\section*{Charging energies and triple-point splitting of a double dot}

\subsection*{Premises and conventions}

Two dots in series are treated as conductors carrying $N_1$ and $N_2$ excess electrons. The elementary charge is $e>0$, so the dot charges are $Q_i=-eN_i$. Dot 1 is coupled to the left lead by $C_L$ and to gate 1 by $C_{g1}$; dot 2 is coupled to the right lead by $C_R$ and to gate 2 by $C_{g2}$. The mutual capacitance is $C_m$. All five capacitances are positive and constant. There is no cross-capacitance between a gate and the other dot.

Both leads are grounded, and their Fermi energy is the zero of energy. The gate voltages $V_{g1}$ and $V_{g2}$ are fixed by sources. The energy of a configuration is electrostatic: orbital, valley, spin and tunnel-coupling energies are set to zero. The stable configuration at given gate voltages is the one of lowest energy.

The total capacitances include the mutual one:
\begin{equation}
C_1=C_L+C_{g1}+C_m,\qquad C_2=C_R+C_{g2}+C_m .
\label{eq:totals}
\end{equation}
Hence $C_1>C_m$ and $C_2>C_m$, and the determinant
\begin{equation}
D=C_1C_2-C_m^2
\end{equation}
is positive.

\subsection*{Part (a): potentials of the dots}

The charge on a conductor is the sum, over its capacitors, of capacitance times potential difference. For dot 1,
\begin{equation}
-eN_1=C_LV_1+C_{g1}(V_1-V_{g1})+C_m(V_1-V_2),
\end{equation}
and dot 2 obeys the same relation with the labels exchanged and $C_R$ in place of $C_L$. Collecting the dot potentials on one side gives
\begin{equation}
\begin{pmatrix} C_1&-C_m\\-C_m&C_2\end{pmatrix}
\begin{pmatrix}V_1\\V_2\end{pmatrix}
=\begin{pmatrix}-eN_1+C_{g1}V_{g1}\\-eN_2+C_{g2}V_{g2}\end{pmatrix}.
\end{equation}
Since $D>0$, the matrix can be inverted:
\begin{equation}
\begin{pmatrix}V_1\\V_2\end{pmatrix}
=\frac{1}{D}\begin{pmatrix} C_2&C_m\\C_m&C_1\end{pmatrix}
\begin{pmatrix}-eN_1+C_{g1}V_{g1}\\-eN_2+C_{g2}V_{g2}\end{pmatrix}.
\label{eq:potentials}
\end{equation}

\subsection*{Part (b): energy and charging energies}

At fixed gate voltages, a charge $dQ_i$ is moved slowly from a grounded lead to dot $i$. The external work is $V_i\,dQ_i$, and it equals the energy change of the capacitors and voltage sources together. Therefore
\begin{equation}
dU=V_1\,dQ_1+V_2\,dQ_2 .
\end{equation}
The inverse matrix in \eqref{eq:potentials} is symmetric, so $\partial V_1/\partial Q_2=\partial V_2/\partial Q_1$ and the integral does not depend on the order in which the dots are charged. Treating the charges as continuous during the integration, with $U(0,0)=0$ at each pair of gate voltages, and then inserting $Q_i=-eN_i$ gives
\begin{equation}
\begin{aligned}
U(N_1,N_2)={}&\tfrac12N_1^2E_{c1}+\tfrac12N_2^2E_{c2}+N_1N_2E_{cm}\\
&-\frac{N_1}{e}\left(E_{c1}C_{g1}V_{g1}+E_{cm}C_{g2}V_{g2}\right)\\
&-\frac{N_2}{e}\left(E_{cm}C_{g1}V_{g1}+E_{c2}C_{g2}V_{g2}\right),
\end{aligned}
\label{eq:energy}
\end{equation}
with
\begin{equation}
E_{c1}=\frac{e^2C_2}{D},\qquad
E_{c2}=\frac{e^2C_1}{D},\qquad
E_{cm}=\frac{e^2C_m}{D}.
\label{eq:charging}
\end{equation}

The electrochemical potential of dot 1 is the energy needed to add its $N_1$th electron:
\begin{equation}
\begin{aligned}
\mu_1(N_1,N_2)&=U(N_1,N_2)-U(N_1-1,N_2)\\
&=\left(N_1-\tfrac12\right)E_{c1}+N_2E_{cm}
-\frac{E_{c1}C_{g1}V_{g1}+E_{cm}C_{g2}V_{g2}}{e}.
\end{aligned}
\label{eq:mu1}
\end{equation}
Likewise, $\mu_2(N_1,N_2)=U(N_1,N_2)-U(N_1,N_2-1)$ is
\begin{equation}
\mu_2=\left(N_2-\tfrac12\right)E_{c2}+N_1E_{cm}
-\frac{E_{cm}C_{g1}V_{g1}+E_{c2}C_{g2}V_{g2}}{e}.
\label{eq:mu2}
\end{equation}
At fixed gate voltages, one more electron on dot 1 raises $\mu_1$ by $E_{c1}$, and one more electron on dot 2 raises it by $E_{cm}$. These differences identify $E_{c1}$ as the charging energy of dot 1 and $E_{cm}$ as the mutual charging energy.

\subsection*{Part (c): shift of a honeycomb line}

Dot 1 exchanges its $N_1$th electron with the grounded lead at $\mu_1(N_1,N_2)=0$. Solving \eqref{eq:mu1} for the first gate voltage gives the line
\begin{equation}
V_{g1}=\frac{e}{C_{g1}}\left[N_1-\frac12+\frac{C_m}{C_2}
\left(N_2-\frac{C_{g2}V_{g2}}{e}\right)\right],
\label{eq:line}
\end{equation}
because $E_{cm}/E_{c1}=C_m/C_2$. At fixed $V_{g2}$ and $N_2$, successive lines of dot 1 are separated by $e/C_{g1}$. At fixed $V_{g2}$ and $N_1$, raising $N_2$ by one moves the line to higher $V_{g1}$ by
\begin{equation}
\delta V_{g1}=\frac{eC_m}{C_{g1}C_2}.
\label{eq:shift}
\end{equation}
This is the separation of two parallel lines measured along the $V_{g1}$ axis. The displacement between triple points also has a component along $V_{g2}$ and requires a separate calculation.

\subsection*{Part (d): the two triple points}

Consider the four configurations obtained from $(N_1,N_2)$ by adding zero or one electron to each dot. The electron triple point, where $(N_1,N_2)$, $(N_1+1,N_2)$ and $(N_1,N_2+1)$ have equal energy, satisfies
\begin{equation}
\mu_1(N_1+1,N_2)=0,\qquad \mu_2(N_1,N_2+1)=0 .
\label{eq:electron}
\end{equation}
The hole triple point, where $(N_1+1,N_2+1)$ replaces $(N_1,N_2)$, satisfies
\begin{equation}
\mu_1(N_1+1,N_2+1)=0,\qquad \mu_2(N_1+1,N_2+1)=0 .
\label{eq:hole}
\end{equation}

It remains to show that no other configuration is lower at these points. For integers $n_1,n_2$, equation \eqref{eq:energy} gives
\begin{equation}
\begin{aligned}
&U(N_1+n_1,N_2+n_2)-U(N_1,N_2)\\
&\quad=n_1\mu_1(N_1+1,N_2)+n_2\mu_2(N_1,N_2+1)+F(n_1,n_2),\\
&F(n_1,n_2)=\tfrac12n_1(n_1-1)E_{c1}+\tfrac12n_2(n_2-1)E_{c2}+n_1n_2E_{cm}.
\end{aligned}
\label{eq:excess}
\end{equation}
At the electron triple point the energy difference is $F$. If $n_1n_2\ge0$, each term of $F$ is non-negative, and their sum vanishes for $(0,0)$, $(1,0)$ and $(0,1)$ and for no other pair. If $n_1=p\ge1$ and $n_2=-k\le-1$, the inequalities $E_{c1}>E_{cm}$ and $E_{c2}>E_{cm}$, which follow from $C_2>C_m$ and $C_1>C_m$, give
\begin{equation}
F>\tfrac12E_{cm}\left[p(p-1)+k(k+1)-2pk\right]
=\tfrac12E_{cm}(p-k)(p-k-1)\ge0 .
\end{equation}
The last step holds because the product of two consecutive integers is non-negative. Exchanging the dot labels covers the opposite signs.

At the hole triple point, removing $m_1$ and $m_2$ electrons from $(N_1+1,N_2+1)$ costs $F(m_1,m_2)$, by \eqref{eq:energy} and \eqref{eq:hole}. The same proof applies. Both points are therefore vertices of the stability diagram.

\subsection*{Part (e): triple-point splitting}

Let $\Delta V_{g1}$ and $\Delta V_{g2}$ be the gate-voltage changes from the electron to the hole triple point. Subtracting \eqref{eq:electron} from \eqref{eq:hole}, with \eqref{eq:mu1} and \eqref{eq:mu2}, gives
\begin{equation}
\frac1e\begin{pmatrix}E_{c1}&E_{cm}\\E_{cm}&E_{c2}\end{pmatrix}
\begin{pmatrix}C_{g1}\Delta V_{g1}\\C_{g2}\Delta V_{g2}\end{pmatrix}
=E_{cm}\begin{pmatrix}1\\1\end{pmatrix}.
\end{equation}
The energy matrix is $e^2$ times the inverse capacitance matrix. Multiplying by the capacitance matrix and dividing by $e$ yields
\begin{equation}
\begin{pmatrix}C_{g1}\Delta V_{g1}\\C_{g2}\Delta V_{g2}\end{pmatrix}
=\frac{eC_m}{D}\begin{pmatrix}C_1&-C_m\\-C_m&C_2\end{pmatrix}
\begin{pmatrix}1\\1\end{pmatrix},
\end{equation}
and therefore
\begin{equation}
\Delta V_{g1}=\frac{eC_m(C_1-C_m)}{C_{g1}D},\qquad
\Delta V_{g2}=\frac{eC_m(C_2-C_m)}{C_{g2}D}.
\label{eq:splitting}
\end{equation}
Both components are positive. Comparison with \eqref{eq:shift} gives
\begin{equation}
\frac{\Delta V_{g1}}{\delta V_{g1}}
=\frac{C_1C_2-C_mC_2}{C_1C_2-C_m^2}<1,
\end{equation}
since $C_2>C_m$. The triple-point component is smaller because the simultaneous increase of $V_{g2}$ lowers $\mu_1$ through the mutual capacitance.

\subsection*{Part (f): numerical illustration}

Take a model of a strongly coupled Si MOS double dot with equal dots, $C_1=C_2=C$ and $C_{g1}=C_{g2}=C_g$. The given coupling ratio is $C_m/C=0.4$. The assumed energy scale is $e^2/C=8$~meV, and the assumed gate ratio is $C_g/C=0.3$. Equation \eqref{eq:totals} then leaves a lead capacitance of $0.300\,C$ for each dot, which is positive as required.

For equal dots, $D=C^2-C_m^2$, and \eqref{eq:charging} gives
\begin{equation}
\begin{aligned}
E_{c1}=E_{c2}&=\frac{e^2C}{C^2-C_m^2}=9.52\ \mathrm{meV},\\
E_{cm}&=\frac{e^2C_m}{C^2-C_m^2}=3.81\ \mathrm{meV}.
\end{aligned}
\end{equation}
The line period at fixed occupation of the other dot is $e/C_g=26.7$~mV. When one electron enters dot 2 at fixed $V_{g2}$, the line of dot 1 shifts by
\begin{equation}
\delta V_{g1}=\frac{eC_m}{C_gC}=10.7\ \mathrm{mV}.
\end{equation}
Since $D=(C-C_m)(C+C_m)$, the triple-point components in \eqref{eq:splitting} reduce to
\begin{equation}
\Delta V_{g1}=\Delta V_{g2}=\frac{eC_m}{C_g(C+C_m)}
=7.62\ \mathrm{mV}.
\end{equation}
The distance between the triple points in the gate-voltage plane is
\begin{equation}
\sqrt{(\Delta V_{g1})^2+(\Delta V_{g2})^2}
=\sqrt2\,\Delta V_{g1}=10.8\ \mathrm{mV}.
\end{equation}
As a check, this displacement lowers $\mu_1$ at fixed occupation by
\begin{equation}
\frac{(E_{c1}+E_{cm})C_g\Delta V_{g1}}{e}
=3.81\ \mathrm{meV}=E_{cm},
\end{equation}
which compensates the energy added by the extra electron on dot 2. The voltages and energies are results of the model with the stated assumed parameters.

The triple-point component $\Delta V_{g1}$ nearly coincides with the line shift $\delta V_{g1}$ at weak coupling and falls increasingly below it as the mutual capacitance grows. Both are plotted against $C_m/C$ for equal dots, with $e^2/C=8$~meV and $C_g/C=0.3$ held fixed; the vertical line marks the ratio $C_m/C=0.4$ of the example.

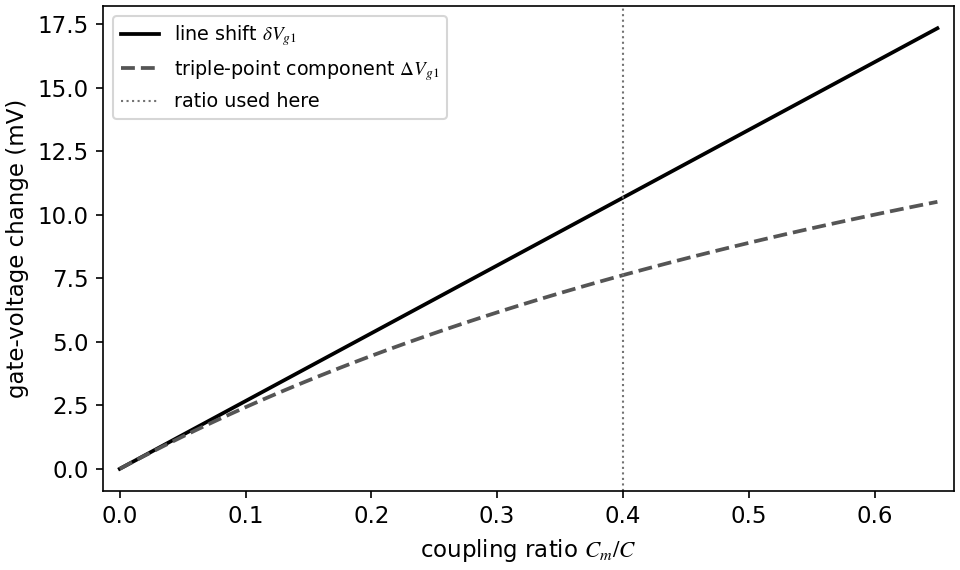

